# Van Vleck transformation and the centrifugal distortion of fine-structure constants

I write $[X,Y]_+=XY+YX$ and measure angular momenta in units of $\hbar$. All spectroscopic constants, including the vibrational quantum $\omega$, are energies. A value in cm⁻¹ is an energy divided by $hc$, and a value in MHz is an energy divided by $h$.

## Problem 1. Removing the coupling to distant levels

Let $H=H_0+H'$, with both parts Hermitian. The projector $P$ selects the eigenspace of $H_0$ with energy $E_0$, the projectors $Q_n$ select those with other energies $E_n$, and $Q=\sum_nQ_n=1-P$. Assume $|E_0-E_n|\ge\Delta E$ and $\|H'\|\ll\Delta E$. Find an effective Hamiltonian in the $P$ space through second order, and its leading error.

**Solution.** I split $H'$ into a block-diagonal part $H_d=PH'P+QH'Q$ and an off-diagonal part $H_o=PH'Q+QH'P$, and define

$$R=\sum_n\frac{Q_n}{E_0-E_n},\qquad T=PH'R-RH'P .$$

Since $T$ is anti-Hermitian, $e^T$ is unitary and $e^THe^{-T}$ has the spectrum of $H$. From $R(E_0-H_0)=Q$ I get $[T,H_0]=-H_o$, which cancels the first-order coupling between the blocks. The expansion in nested commutators becomes

$$e^THe^{-T}=H_0+H_d+[T,H_d]+\tfrac12[T,H_o]+\tfrac12[T,[T,H_d]]+\tfrac13[T,[T,H_o]]+O(H'^4).$$

Both $T$ and $H_o$ exchange the $P$ and $Q$ spaces, so $[T,H_d]$ and $[T,[T,H_o]]$ are off-diagonal. These terms start at second order. A further transformation of the same kind removes them and changes the $P$ block at fourth order.

In the $P$ block, $\tfrac12P[T,H_o]P=PH'RH'P$. Through second order I therefore have the Van Vleck Hamiltonian

$$H_{\rm eff}=E_0P+PH'P+\sum_n\frac{PH'Q_nH'P}{E_0-E_n}.\tag{1}$$

The leading error is the $P$ block of $\tfrac12[T,[T,H_d]]$:

$$H^{(3)}=PH'RH'RH'P-\tfrac12\,[PH'R^2H'P,\;PH'P]_+ .\tag{2}$$

Because $\|R\|\le1/\Delta E$, its norm is at most $2\|H'\|^3/\Delta E^2$.

## Problem 2. The vibrating open-shell molecule

Take one electronic state of a diatomic molecule in the Born–Oppenheimer approximation, with fixed spin $S$ and without $\Lambda$-doubling. The $z$ axis lies along the bond, $\mu$ is the reduced mass, and $\mathbf N=\mathbf J-\mathbf S$. Acting on $r$ times the radial wavefunction, the Hamiltonian is

$$H=-\frac{\hbar^2}{2\mu}\frac{d^2}{dr^2}+U(r)+B(r)\mathbf N^2+A(r)L_zS_z+\lambda(r)K+\gamma(r)\,\mathbf N\cdot\mathbf S,$$

$$B(r)=\frac{\hbar^2}{2\mu r^2},\qquad K=\tfrac23\,(3S_z^2-\mathbf S^2).$$

Here $A$, $\lambda$ and $\gamma$ are the spin–orbit, spin–spin and spin–rotation coefficients, and terms that depend on $r$ alone are counted in $U$. Adopt a harmonic potential $U=\tfrac12k(r-r_e)^2$ and keep each coefficient to first order in $\xi=(r-r_e)/r_e$, with $\xi$ ranging over the real line. Bring this model into the form of Problem 1.

**Solution.** For each coefficient I write $X(r)=X+X_\xi\,\xi$, where $X$ without an argument is the value at $r_e$ and $X_\xi=r_e\,(dX/dr)_{r_e}$. Since $B(r)=B/(1+\xi)^2$, its slope is $B_\xi=-2B$. With $\omega=\hbar\sqrt{k/\mu}$,

$$H_0=-B\frac{d^2}{d\xi^2}+\frac{\omega^2}{4B}\,\xi^2,\qquad H'=M+\xi G,$$

where

$$M=B\mathbf N^2+AL_zS_z+\lambda K+\gamma\,\mathbf N\cdot\mathbf S,$$

$$G=-2B\mathbf N^2+F,\qquad F=A_\xi L_zS_z+\lambda_\xi K+\gamma_\xi\,\mathbf N\cdot\mathbf S .$$

The levels of $H_0$ are $\omega(v+\tfrac12)$, each degenerate in rotation and spin. In terms of the oscillator ladder operators, $\xi=\sqrt{B/\omega}\,(a+a^\dagger)$. Thus $\xi$ changes $v$ by one, with

$$|\langle v+1|\xi|v\rangle|^2=\frac{B}{\omega}(v+1),\qquad|\langle v-1|\xi|v\rangle|^2=\frac{B}{\omega}\,v.\tag{3}$$

I let $P$ select one value of $v$, so that $\Delta E=\omega$. Total angular momentum is conserved, and for each $J$ the operators $M$ and $G$ are finite matrices that commute with $\xi$. The mean eigenvalue of $M$ shifts all levels of that $J$ equally and can be moved into $H_0$. My conditions for the expansion are therefore that the spread of the eigenvalues of $M$ and the coupling $\sqrt{(v+1)B/\omega}\,\|G\|$ both be small compared with $\omega$.

## Problem 3. The distortion constants

Eliminate the vibration and identify the terms that distort the rotational and fine-structure constants.

**Solution.** The first-order term is $M$, because $\langle v|\xi|v\rangle=0$. In the second-order sum, the level $v+1$ has denominator $-\omega$ and the level $v-1$ has denominator $+\omega$. Equations (1) and (3) give

$$H_{\rm eff}-\omega(v+\tfrac12)=M+\frac B\omega\left(\frac{v+1}{-\omega}+\frac v\omega\right)G^2=M-\frac{B}{\omega^2}\,G^2.\tag{4}$$

The correction is independent of $v$. I square $G$ while keeping the order of its factors:

$$-\frac{B}{\omega^2}G^2=-\frac{4B^3}{\omega^2}\,\mathbf N^4+\frac{2B^2}{\omega^2}\,[\mathbf N^2,F]_+-\frac{B}{\omega^2}F^2 .$$

I define the distortion constants, with their signs, by writing the first two terms as

$$H_{\rm cd}=-D\mathbf N^4+\frac{A_D}{2}[\mathbf N^2,L_zS_z]_++\frac{\lambda_D}{2}[\mathbf N^2,K]_++\frac{\gamma_D}{2}[\mathbf N^2,\mathbf N\cdot\mathbf S]_+ .$$

Comparing coefficients, with all derivatives taken at $r_e$, I find

$$D=\frac{4B^3}{\omega^2},\qquad A_D=4\left(\frac B\omega\right)^2r_e\frac{dA}{dr},\tag{5}$$

$$\lambda_D=4\left(\frac B\omega\right)^2r_e\frac{d\lambda}{dr},\qquad\gamma_D=4\left(\frac B\omega\right)^2r_e\frac{d\gamma}{dr}.\tag{6}$$

Each fine-structure distortion constant is a cross term of $B(r)$ with $X(r)$ and equals $X_D=(D/B)X_\xi$. It has the sign of $dX/dr$, whereas $D$ is positive.

The anticommutators keep $H_{\rm cd}$ Hermitian when the factors do not commute. The operator $\mathbf N\cdot\mathbf S=\tfrac12(\mathbf J^2-\mathbf N^2-\mathbf S^2)$ does commute with $\mathbf N^2$, so its term reduces to $\gamma_D\mathbf N^2\,\mathbf N\cdot\mathbf S$. The remaining term $-BF^2/\omega^2$ is also of second order, and I keep it alongside $H_{\rm cd}$.

## Problem 4. The stretched bond and the remainder

Relate $X_D$ to the bond length, find its dependence on the reduced mass, and evaluate $H^{(3)}$.

**Solution.** Suppose first that $M$ and $G$ commute. On a common eigenvector, with $g$ the eigenvalue of $G$, I complete the square:

$$\frac{\omega^2}{4B}\xi^2+g\xi=\frac{\omega^2}{4B}(\xi-\xi_0)^2-\frac{Bg^2}{\omega^2},\qquad\xi_0=-\frac{2Bg}{\omega^2}.$$

The oscillator is displaced and every level drops by $Bg^2/\omega^2$, which reproduces (4) with no higher terms. For rotation alone, $g=-2BN(N+1)$ and $\xi_0=4(B/\omega)^2N(N+1)$. At this stretched length a coefficient has the value

$$X+X_\xi\xi_0=X+X_D\,N(N+1).$$

So $X_DN(N+1)$ is the change of $X$ produced by the centrifugal stretch. Inserting the definitions of $B$ and $\omega$ gives

$$X_D=\frac{\hbar^2}{\mu kr_e^3}\,\frac{dX}{dr}.$$

If $U(r)$ and $X(r)$ do not depend on the nuclear masses, $X_D$ scales as $1/\mu$. The constant $D$ scales as $1/\mu^2$, because $B(r)$ itself contains $1/\mu$.

For general $M$ and $G$ I return to (2). In its first term the outer factors of $H'$ must change $v$, so they are $\xi G$. Three steps of $\pm1$ cannot return to $v$, so the middle factor is $M$. Both intermediate levels have the squared denominator $\omega^2$, and the two elements in (3) add to $(2v+1)B/\omega$. Hence

$$H^{(3)}=(2v+1)\frac{B}{\omega^3}\left(GMG-\tfrac12[G^2,M]_+\right)=-\left(v+\tfrac12\right)\frac{B}{\omega^3}\,[G,[G,M]].\tag{7}$$

This vanishes when $M$ and $G$ commute, in agreement with the completed square.

## Problem 5. How $\lambda_D$ enters a $^3\Sigma$ state

Take $L_z=0$, $S=1$, $\gamma(r)=0$ and $J\ge1$. Find the separation of the two levels of given $J$ that are built from $N=J\pm1$.

**Solution.** I put $x=J(J+1)$ and use the states $|\Sigma\rangle$ with $S_z=J_z=\Sigma=0,\pm1$. In molecule-fixed components,

$$\mathbf N^2=\mathbf J^2+\mathbf S^2-2J_zS_z-(J_+S_-+J_-S_+).$$

The diagonal elements are $x+2-2\Sigma^2$. With phases that make the ladder elements positive, the last term connects $|0\rangle$ to $|\pm1\rangle$ with the element $-\sqrt{2x}$. The combination $(|1\rangle-|{-1}\rangle)/\sqrt2$ decouples and has $N=J$. In the basis formed by $(|1\rangle+|{-1}\rangle)/\sqrt2$ and $|0\rangle$,

$$\mathbf N^2=\begin{pmatrix}x&-2\sqrt x\\-2\sqrt x&x+2\end{pmatrix},\qquad K=\begin{pmatrix}2/3&0\\0&-4/3\end{pmatrix}.$$

The eigenvalues of this $\mathbf N^2$ are $J(J-1)$ and $(J+1)(J+2)$, so it is the required block. The operator multiplying $\lambda_D$ is

$$\tfrac12[\mathbf N^2,K]_+=\frac23\begin{pmatrix}x&\sqrt x\\\sqrt x&-2(x+2)\end{pmatrix}.$$

Next I treat $-BF^2/\omega^2$ with $F=\lambda_\xi K$. The eigenvalues of $K$ satisfy $K^2=\tfrac89-\tfrac23K$. This term therefore adds a constant to all levels and replaces $\lambda$ by

$$\tilde\lambda=\lambda+\frac{2B\lambda_\xi^2}{3\omega^2}.$$

Apart from constants, the effective matrix is $B\mathbf N^2-D\mathbf N^4+\tilde\lambda K+\tfrac12\lambda_D[\mathbf N^2,K]_+$. With the abbreviation $B_J=B-2D(x+1)$, its elements obey

$$H_{11}-H_{22}=2\left[\tilde\lambda+\lambda_D(x+\tfrac43)-B_J\right],\qquad H_{12}=-2\sqrt x\,\left(B_J-\tfrac13\lambda_D\right).$$

The separation of its eigenvalues is $\sqrt{(H_{11}-H_{22})^2+4H_{12}^2}$, that is,

$$W=2\sqrt{\left[\tilde\lambda+\lambda_D(x+\tfrac43)-B_J\right]^2+4x\left(B_J-\tfrac13\lambda_D\right)^2}.\tag{8}$$

I define the contribution of $\lambda_D$ as $\delta=W-W|_{\lambda_D=0}$, with $\tilde\lambda$ and $D$ held fixed.

## Problem 6. The error of that separation

Find the third-order correction $\epsilon$ to (8).

**Solution.** To this order I need the diagonal elements of (7) in the eigenvectors $|\pm\rangle$ of $M=B\mathbf N^2+\lambda K$, with $|+\rangle$ the upper one. Their separation is

$$W_M=2\sqrt{(\lambda-B)^2+4xB^2}.$$

Writing $G=-2M+(2\lambda+\lambda_\xi)K$ shows that $G_{+-}=(2\lambda+\lambda_\xi)K_{+-}$. In the basis of Problem 5, $K=-\tfrac13+\mathrm{diag}(1,-1)$. The rotation by an angle $\theta$ that diagonalises $M$ thus gives

$$|K_{+-}|=|\sin2\theta|=\frac{2|M_{12}|}{W_M}=\frac{4B\sqrt x}{W_M}.$$

The diagonal elements of $[G,[G,M]]$ are $\pm2|G_{+-}|^2W_M$. Inserting them into (7) and subtracting the lower shift from the upper one, I obtain

$$\epsilon=-\frac{32\,(2v+1)\,B^3\,(2\lambda+\lambda_\xi)^2\,x}{\omega^3\,W_M}.\tag{9}$$

Unless $2\lambda+\lambda_\xi=0$, the third-order term reduces the separation.

## Problem 7. $\lambda_D$ for models of SO and S₂

Model two radicals of a sulfur–oxygen etch plasma as $^3\Sigma^-$ molecules with the masses of SO and S₂, using 32 amu for S and 16 amu for O. The electronic symmetry, the choice $\gamma(r)=0$ and all entries of the following table are assumed, so the results belong to the models.

| Assumed parameter | SO model | S₂ model |
|---|---|---|
| $r_e$ (Å) | 1.5 | 1.9 |
| $\omega$ (cm⁻¹) | 1100 | 700 |
| $\lambda$ (cm⁻¹) | 5 | 12 |
| $d\lambda/dr$ (cm⁻¹ Å⁻¹) | 4 | 10 |

Find $\lambda_D$ and its contribution to $W$ for $v=0$ and $J$ = 20. Then determine how well (8) recovers $\lambda_D$ from the levels of the untransformed Hamiltonian.

**Solution.** For the homonuclear model I assume a $^3\Sigma_g^-$ state and spinless nuclei, for which exchange symmetry requires odd $N$. The chosen $J$ is even, so the pair $N=J\pm1$ exists in both models. From $B=\hbar^2/(2\mu r_e^2)$ and equations (5), (6) and (8) I compute:

| Quantity | SO model | S₂ model |
|---|---|---|
| $B$ (cm⁻¹) | 0.7024 | 0.2919 |
| $4(B/\omega)^2$ | 1.63 × 10⁻⁶ | 6.95 × 10⁻⁷ |
| $\lambda_\xi$ (cm⁻¹) | 6 | 19 |
| $D$ (MHz) | 0.0343 | 0.00608 |
| $\lambda_D$ (MHz) | 0.293 | 0.396 |
| $W$ (cm⁻¹) | 58.141 | 33.475 |
| $\delta$ (MHz) | 28.6 | 226 |

For the comparison I diagonalise $H_0+M+\xi G$ numerically in the product of the lowest eight oscillator levels and the two states of Problem 5. I call the separation of its lowest two eigenvalues $W_{\rm num}$. The first two rows below are the expansion parameters of Problem 2.

| Quantity | SO model | S₂ model |
|---|---|---|
| $W_M/\omega$ | 0.053 | 0.048 |
| $\sqrt{B/\omega}\,\lVert G\rVert/\omega$ | 0.015 | 0.0083 |
| $W_{\rm num}-W$ (MHz) | −0.463 | −1.62 |
| $\epsilon$ from (9) (MHz) | −0.461 | −1.61 |

Both expansion parameters are below a tenth, and (9) differs from the residual by 0.41% for the SO model and by 0.23% for the S₂ model. Setting (8) equal to $W_{\rm num}$ and solving for $\lambda_D$, with $B$, $D$ and $\tilde\lambda$ fixed, returns a value that is low by 1.6% for the SO model and by 0.72% for the S₂ model.

The contribution $\delta$ of $\lambda_D$ and the size $|\epsilon|$ of the third-order error (9) rise almost in parallel on a logarithmic scale, so going to higher $J$ enlarges the effect of $\lambda_D$ but does not reduce its relative error. I plot both for $v=0$ with the assumed parameters of the two models, treating $J$ as continuous although the pair of levels exists only for even $J$ in the S₂ model. Except at the lowest $J$, the ratio $|\epsilon|/\delta$ stays near 1.6% for the SO model and 0.7% for the S₂ model.

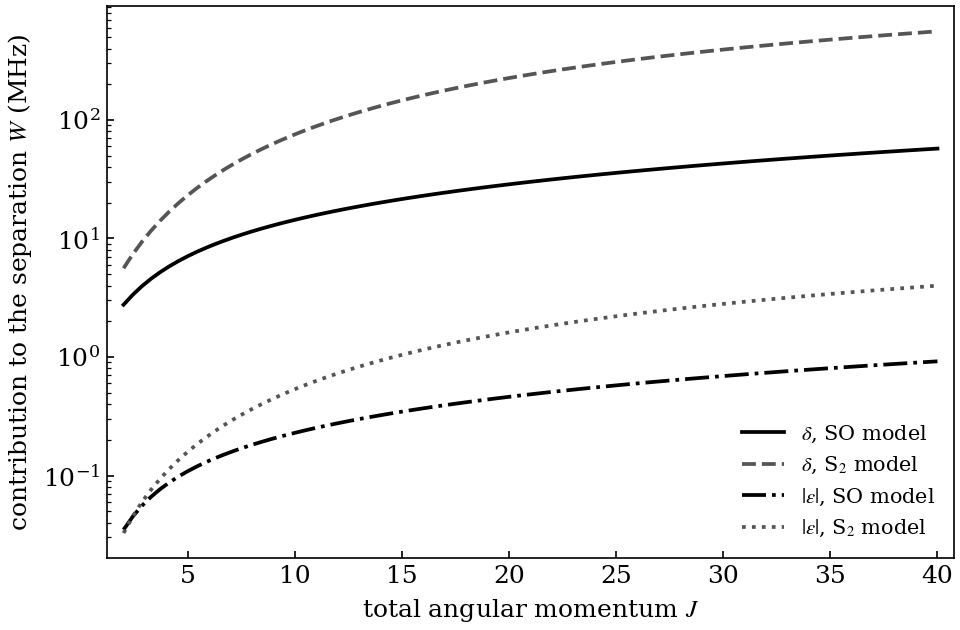

By (6), the ratio of the two distortion constants is a product of two factors. Going from the SO model to the S₂ model multiplies the stretch factor $4(B/\omega)^2$ by 0.426 and the slope $\lambda_\xi$ by 3.17. The larger slope outweighs the smaller stretch, so the S₂ model has the larger $\lambda_D$ although it has the smaller $D$: its $\lambda_D$ is 1.32 × 10⁻⁵ cm⁻¹, against 9.79 × 10⁻⁶ cm⁻¹ for the SO model.